# Self-consistent Hartree screening of the gap in bilayer graphene

**Problem.** A Bernal-stacked graphene bilayer lies between a back gate and a top gate. The gates set an external interlayer energy difference $U_{\rm ext}$ and an excess electron density $n$. Find the self-consistent energy difference $U$ between the layers, specialise it to neutrality, and evaluate it for a suspended model bilayer.

## Premises and conventions

1. The elementary charge is $e>0$. Layer 1 lies at $z=0$ and layer 2 at $z=c_0$, with the back gate below layer 1 and the top gate above layer 2. Fields count as positive along $+z$.
2. The on-site electron energies are $+U/2$ on layer 1 and $-U/2$ on layer 2, so $U=u_1-u_2$.
3. The in-plane velocity is $v$, and the vertical coupling between the dimer sites B1 and A2 is $\gamma_1$. Other interlayer hoppings are set to zero.
4. Each layer is a uniform sheet with excess electron density $n_1$ or $n_2$, and $n=n_1+n_2$. The permittivity between the sheets is $\varepsilon_0\varepsilon_r$.
5. Electrons interact through the mean electrostatic potential of the sheets (Hartree approximation). The temperature is zero.
6. $|U|\ll\gamma_1$ and $|n|<n_0$, where $n_0$ is defined in Step 2.
7. The low-energy two-band Hamiltonian of Step 1, with all layer weight on the sites A1 and B2, is used for $vp\le\gamma_1$. States beyond this cutoff, and the two split-off bands, are taken to contribute no layer polarisation.

## Step 1. Bands and gap

Let $\pi=p\,e^{i\varphi}$ be the complex momentum in one valley. The amplitudes obey

$$(E-\tfrac U2)\psi_{A1}=v\pi^*\psi_{B1},\qquad (E-\tfrac U2)\psi_{B1}=v\pi\psi_{A1}+\gamma_1\psi_{A2},$$

$$(E+\tfrac U2)\psi_{A2}=\gamma_1\psi_{B1}+v\pi^*\psi_{B2},\qquad (E+\tfrac U2)\psi_{B2}=v\pi\psi_{A2}.$$

For $|E|,|U|\ll\gamma_1$, the left sides of the two dimer equations (those for B1 and A2) are dropped against the $\gamma_1$ terms. This gives

$$\psi_{A2}=-\frac{v\pi}{\gamma_1}\psi_{A1},\qquad \psi_{B1}=-\frac{v\pi^*}{\gamma_1}\psi_{B2}.$$

Insertion into the other two equations leaves, in the basis (A1, B2),

$$H=\begin{pmatrix}U/2&-v^2(\pi^*)^2/\gamma_1\\-v^2\pi^2/\gamma_1&-U/2\end{pmatrix}.$$

With $\epsilon=v^2p^2/\gamma_1$, the eigenvalues are

$$E_\pm=\pm\sqrt{\epsilon^2+U^2/4}.$$

The bands are closest at $p=0$, so the gap of this model is $|U|$. The other valley has the same dependence on $p$ and the same layer assignment.

## Step 2. Layer polarisation of the electrons

The weight on layer 1 minus the weight on layer 2 is $\langle\sigma_z\rangle$. Since $\partial H/\partial U=\sigma_z/2$, the Hellmann–Feynman theorem gives

$$\langle\sigma_z\rangle_\pm=2\frac{\partial E_\pm}{\partial U}=\pm\frac{U/2}{\sqrt{\epsilon^2+U^2/4}}.$$

Spin and valley give a degeneracy of 4. From $p\,dp=\gamma_1\,d\epsilon/(2v^2)$, the number of states per area and band is

$$4\,\frac{2\pi p\,dp}{(2\pi\hbar)^2}=\frac{\gamma_1}{\pi\hbar^2v^2}\,d\epsilon=\frac{n_0}{\gamma_1}\,d\epsilon,\qquad n_0=\frac{\gamma_1^2}{\pi\hbar^2v^2}.$$

The energy $|E_\pm|$ rises with $p$, so the added electrons, or the holes, fill a disc of radius $p_F$. Therefore

$$|n|=\frac{p_F^2}{\pi\hbar^2},\qquad \epsilon_F=\frac{v^2p_F^2}{\gamma_1}=\gamma_1\frac{|n|}{n_0}.$$

Here $\epsilon_F$ is the value of $\epsilon$ at $p_F$, not the Fermi energy.

For $n>0$, both bands are occupied when $\epsilon<\epsilon_F$, and their polarisations cancel. For $n<0$, both bands are empty there. In either case the uncompensated valence states lie between $\epsilon_F$ and the cutoff $\epsilon=\gamma_1$. The positive background is equal on the two layers and drops out of the difference:

$$n_1-n_2=-\frac{n_0}{\gamma_1}\int_{\epsilon_F}^{\gamma_1}\frac{U/2}{\sqrt{\epsilon^2+U^2/4}}\,d\epsilon
=-\frac{n_0U}{2\gamma_1}\left[\operatorname{arsinh}\frac{2\gamma_1}{|U|}-\operatorname{arsinh}\frac{2\gamma_1|n|}{n_0|U|}\right].$$

**First term.** For $x>0$,

$$\operatorname{arsinh}x-\ln 2x=\ln\frac{1+\sqrt{1+x^{-2}}}{2}.$$

This is positive. Because $\sqrt{1+y}<1+y/2$ and $\ln(1+y)<y$ for $y>0$, it is smaller than $1/(4x^2)$. With $x=2\gamma_1/|U|$, replacing the first term by $\ln(4\gamma_1/|U|)$ thus makes an error below $(U/4\gamma_1)^2$.

**Second term.** From $\operatorname{arsinh}x=\ln(x+\sqrt{x^2+1})$,

$$\operatorname{arsinh}\frac{2\gamma_1|n|}{n_0|U|}=\ln\left\{\frac{2\gamma_1}{|U|}\left[\frac{|n|}{n_0}+\sqrt{\left(\frac n{n_0}\right)^2+\left(\frac U{2\gamma_1}\right)^2}\right]\right\}.$$

On subtraction the factors $\gamma_1/|U|$ cancel, and

$$n_1-n_2=\frac{n_0U}{2\gamma_1}\ln X,\qquad X=\frac{|n|}{2n_0}+\frac12\sqrt{\left(\frac n{n_0}\right)^2+\left(\frac U{2\gamma_1}\right)^2}.$$

When $X<1$ the logarithm is negative: for $U>0$ the electrons prefer layer 2, whose on-site energy is lower.

**Role of the cutoff.** An upper limit $s\gamma_1\gg|U|$ in place of $\gamma_1$ would replace $\ln X$ by $\ln X-\ln s$. The cutoff therefore fixes the constant beside the logarithm, but not the coefficient of the logarithm.

## Step 3. Electrostatics

Let $D_b$, $D_m$ and $D_t$ be the displacement fields below layer 1, between the layers and above layer 2. Gauss's law at the two sheets reads

$$D_m-D_b=-en_1,\qquad D_t-D_m=-en_2.$$

Their sum, $D_t-D_b=-en$, shows that the gates fix $n$. Solving each equation for $D_m$ and averaging gives

$$D_m=\frac{D_b+D_t}{2}-\frac e2(n_1-n_2).$$

The force on an electron in the field $D_m/(\varepsilon_0\varepsilon_r)$ is $-eD_m/(\varepsilon_0\varepsilon_r)$. Its potential energy hence rises by $u_2-u_1=ec_0D_m/(\varepsilon_0\varepsilon_r)$ from layer 1 to layer 2. With $U=u_1-u_2$,

$$U=U_{\rm ext}+\frac{e^2c_0}{2\varepsilon_0\varepsilon_r}(n_1-n_2),\qquad U_{\rm ext}=-\frac{ec_0}{\varepsilon_0\varepsilon_r}\,\frac{D_b+D_t}{2}.$$

The sign is consistent: extra electrons on layer 1 raise the energy of layer 1.

## Step 4. Self-consistency

Insert the polarisation of Step 2 and define the dimensionless screening parameter

$$\Lambda=\frac{c_0e^2n_0}{2\gamma_1\varepsilon_0\varepsilon_r}.$$

The prefactor becomes $\dfrac{e^2c_0}{2\varepsilon_0\varepsilon_r}\cdot\dfrac{n_0}{2\gamma_1}=\dfrac\Lambda2$, so that $U=U_{\rm ext}+\tfrac12\Lambda U\ln X$. Collecting the terms in $U$ yields

$$\boxed{U=\frac{U_{\rm ext}}{1-\dfrac{\Lambda}{2}\ln\left[\dfrac{|n|}{2n_0}+\dfrac12\sqrt{\left(\dfrac n{n_0}\right)^2+\left(\dfrac U{2\gamma_1}\right)^2}\right]}}$$

This is an implicit equation, because $U$ also stands inside the logarithm. At fixed $U$, the argument $X$ grows with $|n|$, so the denominator is largest at $n=0$.

**Neutrality.** For $n=0$, $X=|U|/(4\gamma_1)$ and

$$U_{\rm ext}=U\left[1+\frac\Lambda2\ln\frac{4\gamma_1}{|U|}\right].$$

The bracket is the screening factor $U_{\rm ext}/U$. It grows without bound as $U\to0$, so $U/U_{\rm ext}$ tends to zero in that limit.

**Uniqueness at neutrality.** For $U>0$, the derivative of the right side with respect to $U$ is

$$1+\frac\Lambda2\left(\ln\frac{4\gamma_1}{U}-1\right).$$

It is positive for $U<4\gamma_1/\mathrm e$, where $\mathrm e$ is the base of natural logarithms. A positive $U_{\rm ext}$ therefore has at most one solution in this interval, which contains the range $U\ll\gamma_1$ of the premises.

## Step 5. Numerical illustration: suspended, dual-gated bilayer

Take a model bilayer with assumed parameters $\gamma_1=$ 0.4 eV, $v=$ 10⁶ m/s, $c_0=$ 0.34 nm and $\varepsilon_r=$ 1. Vacuum fills the space between the bilayer and each gate. The gates produce equal fields of magnitude 0.045 V/nm on both sides, pointing from layer 2 to layer 1. Then $D_b=D_t$, so $n=0$, and $U_{\rm ext}$ is positive.

1. The density scale is $n_0=$ 1.18 × 10¹³ cm$^{-2}$, and the screening parameter is $\Lambda=$ 0.904.
2. The external energy difference is $U_{\rm ext}=$ 15.3 meV.
3. Numerical solution of the neutrality equation gives $U=$ 4.14 meV.
4. As a check, $\ln(4\gamma_1/U)=$ 5.96, so the screening factor is 3.69. Dividing $U_{\rm ext}$ by this factor returns $U$.
5. The layer imbalance is $n_2-n_1=(n_0U/2\gamma_1)\ln(4\gamma_1/U)=$ 3.63 × 10¹¹ cm$^{-2}$. It lowers the energy difference by $e^2c_0(n_2-n_1)/(2\varepsilon_0\varepsilon_r)=$ 11.2 meV, which equals $U_{\rm ext}-U$.
6. The error bound from Step 2 is $(U/4\gamma_1)^2=$ 6.7 × 10⁻⁶, to be compared with the logarithm in item 4.

**Answer.** In this model, screening reduces the interlayer energy difference from 15.3 meV to 4.14 meV, and the latter is the band gap.

The self-consistent $U$ is compared with the external value $U_{\rm ext}$ as the excess density $|n|/n_0$ varies, with $U_{\rm ext}$ held at 15.3 meV and the bilayer parameters of this step. Screening is strongest at neutrality, where $U$ is smallest. As $|n|$ grows, $U$ rises steeply at first and then more slowly towards $U_{\rm ext}$.

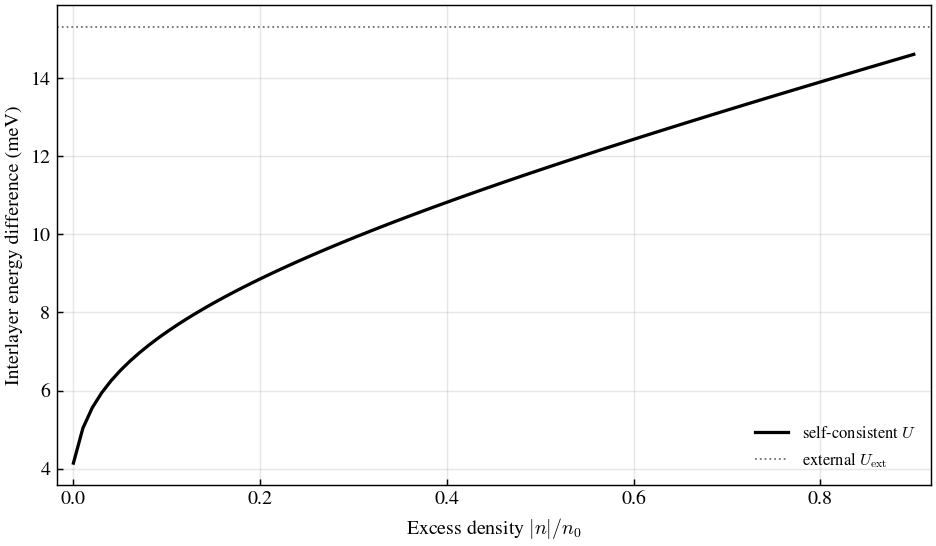

